Dear colleague,

The rate at which one hole in a passivating film captures minority carriers lies between two elementary expressions whose ratio stays below $32/(3\pi^2)=1.081$, whatever the recombination velocity in the hole. I derive both for you below, turn them into the effective velocity of a surface with dilute holes, and evaluate them for a model of blisters in an Al$_2$O$_3$/SiN$_x$ stack on silicon.

\textbf{Premises.} The crystal fills the half-space $z>0$, and $\boldsymbol{\rho}$ is the position in its surface. I assume low injection and no electric field in the crystal, so that the excess minority-carrier density $n$ has the flux $-D\nabla n$, with constant diffusion coefficient $D$. Any space-charge layer is treated as a part of the surface with zero thickness. The state is steady and the carriers are supplied from far away. By a thick crystal with long bulk lifetime I mean the limit in which thickness and diffusion length are infinite compared with every lateral length. Then
\begin{equation}
\nabla^2 n=0 \quad (z>0), \qquad n\to n_\infty>0 \quad \mbox{far from the patch}.
\label{eq:laplace}
\end{equation}
The patch is a disc of radius $a$ with a uniform recombination velocity $S>0$ that does not depend on $n$. The rest of the surface captures nothing. Counting the flux $j$ as positive when it runs into the surface, we have
\begin{equation}
j(\boldsymbol{\rho})=D\,\frac{\partial n}{\partial z}\bigg|_{z=0}=
\begin{cases} S\,n(\boldsymbol{\rho},0), & \rho<a,\\ 0, & \rho>a.\end{cases}
\label{eq:boundary}
\end{equation}
The capture rate $I$ and the capture coefficient $K$ are
\begin{equation}
I=\int j\,d^2\rho, \qquad K=\frac{I}{n_\infty}.
\end{equation}
Here and below, surface integrals run over the disc. The coefficient $K$ is a volume per unit time, and it is independent of $n_\infty$ because the problem is linear.

\textbf{An equation on the disc.} A point sink in the surface that removes carriers at unit rate lowers the density at distance $r$ by $1/(2\pi Dr)$. Indeed, this function is harmonic, vanishes at infinity, has no normal derivative on the rest of the plane, and drives through a hemisphere of area $2\pi r^2$ the flux $1/(2\pi r^2)$. Superposing such sinks with strength $j$ gives $n(\boldsymbol{\rho},0)=n_\infty-Gj$, where
\begin{equation}
(Gg)(\boldsymbol{\rho})=\frac{1}{2\pi D}\int\frac{g(\boldsymbol{\rho}')}{|\boldsymbol{\rho}-\boldsymbol{\rho}'|}\,d^2\rho'.
\label{eq:G}
\end{equation}
On the disc $n=j/S$, so that
\begin{equation}
\frac{j}{S}+Gj=n_\infty \qquad (\rho<a).
\label{eq:j}
\end{equation}

We need two properties of $G$. It is symmetric, $\int g\,Gh\,d^2\rho=\int h\,Gg\,d^2\rho$, because its kernel is. It is also positive. To see this, let $u$ be the lowering of the density throughout the crystal caused by a sink distribution $g$ of either sign. It is harmonic and falls at least as fast as $1/r$, and at the surface $u=Gg$ and $-D\,\partial u/\partial z=g$. Green's first identity, to which the distant hemisphere contributes nothing, then gives
\begin{equation}
Q[g]\equiv\int g\,Gg\,d^2\rho=D\int_{z>0}|\nabla u|^2\,d^3r\;\ge\;0.
\label{eq:Q}
\end{equation}

Multiplying (\ref{eq:j}) by $j$ and integrating yields $n_\infty I=S^{-1}\int j^2\,d^2\rho+Q[j]$, so $I$ is positive. We may therefore divide (\ref{eq:j}) by $I$. The normalised flux $f=j/I$ obeys
\begin{equation}
\frac{f}{S}+Gf=\frac{1}{K}, \qquad \int f\,d^2\rho=1.
\label{eq:f}
\end{equation}

\textbf{A minimum principle.} For any square-integrable $g$ on the disc define
\begin{equation}
R[g]=\frac{1}{S}\int g^2\,d^2\rho+Q[g]\;\ge\;0.
\label{eq:R}
\end{equation}
Multiplying (\ref{eq:f}) by $f$ and integrating shows that $R[f]=1/K$. Any other distribution of unit integral can be written $g=f+h$ with $\int h\,d^2\rho=0$. By the symmetry of $G$,
\begin{equation}
R[f+h]=R[f]+2\int h\left(\frac{f}{S}+Gf\right)d^2\rho+R[h].
\end{equation}
The bracket is constant by (\ref{eq:f}), so the middle term vanishes, and the last term is not negative. Hence
\begin{equation}
\frac{1}{K}=R[f]\le R[g] \qquad \mbox{whenever } \int g\,d^2\rho=1.
\label{eq:min}
\end{equation}
Any trial distribution thus bounds $1/K$ from above. Minimising the two terms of $R$ separately bounds it from below.

\textbf{Integration along chords.} Both bounds follow from one way of evaluating (\ref{eq:G}). Take polar coordinates $(s,\varphi)$ centred on the point $\boldsymbol{\rho}$ inside the disc. The factor $s$ in the area element $s\,ds\,d\varphi$ cancels the denominator, and the rays at $\varphi$ and $\varphi+\pi$ join into one chord through $\boldsymbol{\rho}$. Therefore
\begin{equation}
(Gg)(\boldsymbol{\rho})=\frac{1}{2\pi D}\int_0^{\pi}d\varphi\int_{-c}^{c}g\,dt,
\qquad c=\sqrt{a^2-p^2}.
\label{eq:chord}
\end{equation}
Here $p$ is the signed distance of the chord from the centre of the disc, $c$ is its half-length, and $t$ is measured along it from its midpoint, so that $\rho'^2=p^2+t^2$.

\textbf{The upper bound on $1/K$.} Try the uniform distribution $g_0=1/(\pi a^2)$. The first term of $R[g_0]$ is $1/(\pi a^2S)$. For the second, the inner integral in (\ref{eq:chord}) equals $2c/(\pi a^2)$, and we must multiply by $g_0$ and integrate over $\boldsymbol{\rho}$. At fixed $\varphi$, cut the disc into strips parallel to the chords. All points of a strip share the same $c$, and its area is $2c\,dp$. The result does not depend on $\varphi$, so the angular integral supplies a factor $\pi$:
\begin{equation}
Q[g_0]=\frac{1}{2\pi D}\,\frac{\pi}{(\pi a^2)^2}\int_{-a}^{a}4(a^2-p^2)\,dp
=\frac{1}{2\pi^2Da^4}\,\frac{16a^3}{3}=\frac{8}{3\pi^2Da}.
\end{equation}
By (\ref{eq:min}),
\begin{equation}
\frac{1}{K}\le\frac{1}{\pi a^2S}+\frac{8}{3\pi^2Da}.
\label{eq:upper}
\end{equation}

\textbf{The lower bound on $1/K$.} For the first term of $R[f]$, the Cauchy--Schwarz inequality gives
\begin{equation}
1=\left(\int f\,d^2\rho\right)^2\le\pi a^2\int f^2\,d^2\rho,
\qquad\mbox{so}\qquad
\frac{1}{S}\int f^2\,d^2\rho\ge\frac{1}{\pi a^2S}.
\label{eq:cs}
\end{equation}
For the second term, consider
\begin{equation}
g_1(\rho)=\frac{1}{2\pi a\sqrt{a^2-\rho^2}}, \qquad \int_0^a g_1\,2\pi\rho\,d\rho=1.
\end{equation}
Along any chord $a^2-\rho'^2=c^2-t^2$, and $\int_{-c}^{c}dt/\sqrt{c^2-t^2}=\pi$ for every $c$. Equation (\ref{eq:chord}) therefore gives the same value at every point of the disc:
\begin{equation}
Gg_1=\frac{1}{2\pi D}\,\frac{\pi\cdot\pi}{2\pi a}=\frac{1}{4Da},
\qquad Q[g_1]=\frac{1}{4Da}.
\end{equation}
Although $g_1$ is not square-integrable, $Q[g_1]$ is finite, so we can expand $Q$ about it:
\begin{equation}
Q[f]=Q[g_1]+2\int(f-g_1)\,Gg_1\,d^2\rho+Q[f-g_1]\;\ge\;\frac{1}{4Da}.
\label{eq:Qlow}
\end{equation}
The middle term vanishes because $Gg_1$ is constant and both distributions have unit integral. The last term is not negative by (\ref{eq:Q}). Adding (\ref{eq:cs}) and (\ref{eq:Qlow}), and joining the sum to (\ref{eq:upper}), we obtain the result:
\begin{equation}
\frac{1}{\pi a^2S}+\frac{1}{4Da}\;\le\;\frac{1}{K}\;\le\;\frac{1}{\pi a^2S}+\frac{8}{3\pi^2Da}.
\label{eq:result}
\end{equation}

\textbf{What the bounds imply.} With the dimensionless velocity $\lambda=Sa/D$, equation (\ref{eq:result}) reads $K_-\le K\le K_+$, where
\begin{equation}
K_-=\frac{\pi a^2S}{1+8\lambda/(3\pi)}, \qquad K_+=\frac{\pi a^2S}{1+\pi\lambda/4}.
\label{eq:Kpm}
\end{equation}
Since $8/(3\pi)>\pi/4$, the ratio $K_+/K_-$ rises monotonically with $\lambda$, from $1$ at $\lambda=0$ towards $32/(3\pi^2)$. For $\lambda\to0$ both bounds approach $\pi a^2S$, and capture is proportional to the area of the patch. For $\lambda\to\infty$ they approach $3\pi^2Da/8$ and $4Da$, which are proportional to its radius and independent of $S$. In particular, $K<4Da$ for every finite $S$.

If you know $K$, $a$ and $D$, you can solve (\ref{eq:result}) for the local velocity:
\begin{equation}
\frac{1}{K}-\frac{8}{3\pi^2Da}\;\le\;\frac{1}{\pi a^2S}\;\le\;\frac{1}{K}-\frac{1}{4Da}.
\end{equation}
The right inequality gives you a lower limit on $S$. The left one gives an upper limit when $K<3\pi^2Da/8$, and none otherwise.

\textbf{Dilute patches.} Now place identical patches, $M$ per unit area, on a square lattice of period $b=M^{-1/2}>4a$. Let each capture at the rate $I_b$, with normalised flux $f_b$. The lateral average of $n$ obeys the one-dimensional Laplace equation, so it equals $n_s+MI_bz/D$, where $n_s$ is the mean density at the surface; this replaces the far condition in (\ref{eq:laplace}). The velocity that you would enter in a one-dimensional model is then
\begin{equation}
S_{\mathrm{eff}}=\frac{MI_b}{n_s}.
\end{equation}

A lattice of unit point sinks draws the flux $M\sum_{\mathbf{k}}e^{i\mathbf{k}\cdot\boldsymbol{\rho}}$, summed over the reciprocal lattice. The term $\mathbf{k}=0$ is contained in the lateral average. Each other term lowers the density by the harmonic function $Me^{i\mathbf{k}\cdot\boldsymbol{\rho}-kz}/(Dk)$. The kernel of (\ref{eq:G}) is thus replaced by
\begin{equation}
\lim_{z\to0^+}\frac{M}{D}\sum_{\mathbf{k}\ne0}\frac{e^{i\mathbf{k}\cdot\boldsymbol{\rho}-kz}}{k}
=\frac{1}{2\pi D\rho}+\frac{H(\boldsymbol{\rho}/b)}{Db},
\end{equation}
which defines $H$. Because $M=1/b^2$ and $k$ scales as $1/b$, the dimensionless function $H$ depends on $\boldsymbol{\rho}/b$ alone. The first term on the right removes the singularity of the sink at the origin, and no other sink lies within $\rho\le b/2$. In that region, therefore, $|H|$ is bounded by a pure number $H_{\max}$.

In place of (\ref{eq:f}) we now have
\begin{equation}
\frac{f_b}{S}+Gf_b+\frac{1}{Db}\int H\!\left(\frac{\boldsymbol{\rho}-\boldsymbol{\rho}'}{b}\right)f_b(\boldsymbol{\rho}')\,d^2\rho'
=\frac{n_s}{I_b}=\frac{M}{S_{\mathrm{eff}}}.
\end{equation}
Multiply by the isolated-patch flux $f$ and integrate. By the symmetry of $G$ and by (\ref{eq:f}), the first two terms give $1/K$, so
\begin{equation}
\frac{M}{S_{\mathrm{eff}}}-\frac{1}{K}=\frac{1}{Db}\iint f(\boldsymbol{\rho})\,H\!\left(\frac{\boldsymbol{\rho}-\boldsymbol{\rho}'}{b}\right)f_b(\boldsymbol{\rho}')\,d^2\rho\,d^2\rho'.
\end{equation}
The maximum principle for harmonic functions makes $n$ non-negative in both problems, and with it $f$ and $f_b$. The double integral is then a weighted mean of $H$ over separations up to $2a<b/2$. Using $K<4Da$, we find
\begin{equation}
\left|\frac{MK}{S_{\mathrm{eff}}}-1\right|\le4H_{\max}\,\frac{a}{b}.
\end{equation}
In the dilute limit $a/b=a\sqrt{M}\to0$, and uniformly in $S$, it follows that
\begin{equation}
S_{\mathrm{eff}}=MK, \qquad MK_-\le S_{\mathrm{eff}}\le MK_+.
\label{eq:Seff}
\end{equation}
With the area fraction $\theta=\pi a^2M$, equation (\ref{eq:Kpm}) shows that the area-weighted velocity $\theta S$ exceeds $S_{\mathrm{eff}}$ by a factor between $1+\pi\lambda/4$ and $1+8\lambda/(3\pi)$.

\textbf{Blisters in an Al$_2$O$_3$/SiN$_x$ stack on Si.} Model each blister as a disc of depassivated silicon, with perfect passivation under the attached stack. I assume a radius $a=2\,\mu$m, a local velocity $S=10^{6}$ cm/s, a diffusion coefficient $D=30$ cm$^2$/s, and a square array with $M=400$ cm$^{-2}$. All four are assumed parameters, so the results belong to this model.

The period is $b=500\,\mu$m, which gives $a/b=0.0040$, and $\lambda=6.67$. The surface term in (\ref{eq:result}) is $1/(\pi a^2S)=7.96$ s/cm$^3$. The diffusion term is $41.7$ s/cm$^3$ on the left and $45.0$ s/cm$^3$ on the right, so diffusion supplies the larger part of $1/K$. One blister has
\begin{equation}
0.0189\ \mathrm{cm^3/s}\;\le\;K\;\le\;0.0202\ \mathrm{cm^3/s},
\end{equation}
with the upper limit $6.8$\,\% above the lower. The dilute-limit formula (\ref{eq:Seff}) then gives
\begin{equation}
7.55\ \mathrm{cm/s}\;\le\;S_{\mathrm{eff}}\;\le\;8.06\ \mathrm{cm/s}.
\end{equation}
Weighting by area would give you $\theta S=50.3$ cm/s, too high by a factor between $6.24$ and $6.66$. In the same limit, no increase of the velocity under these blisters can raise $S_{\mathrm{eff}}$ above $4DaM=9.60$ cm/s.

The local velocity $S$ runs along the logarithmic axis of the figure, which shows the two bounds on $S_{\mathrm{eff}}$ at fixed $a=2\,\mu$m, $D=30$ cm$^2$/s and $M=400$ cm$^{-2}$. Well below $S=D/a=1.5 \times 10^{5}$ cm/s, where $\lambda=1$, you cannot tell the curves apart, since both approach $\theta S$. Well above it, diffusion limits the capture, and they level off at $3\pi^2DaM/8=8.88$ cm/s and at $4DaM$, with a ratio that never exceeds $1.081$.

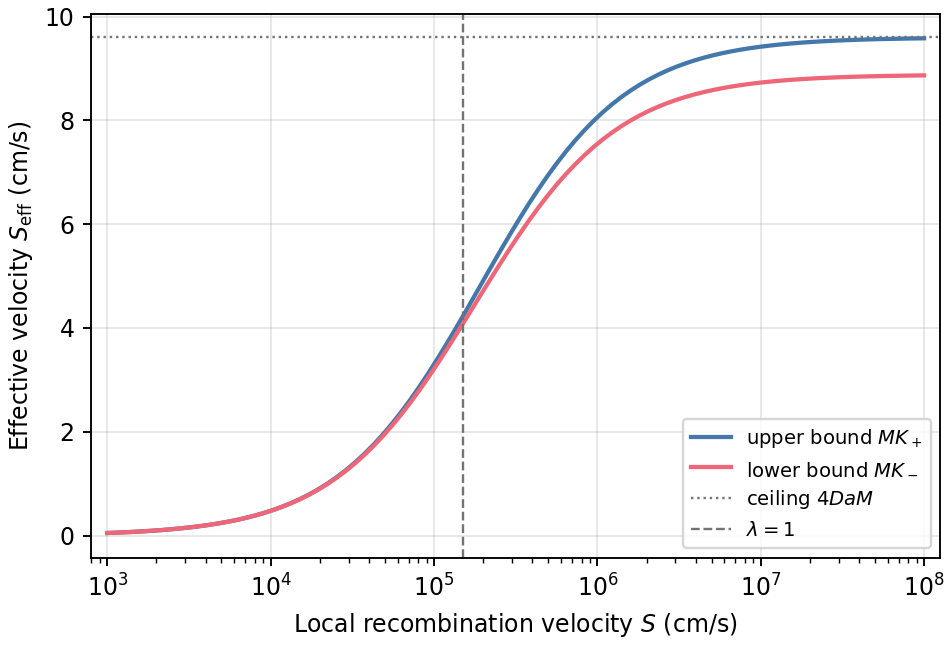

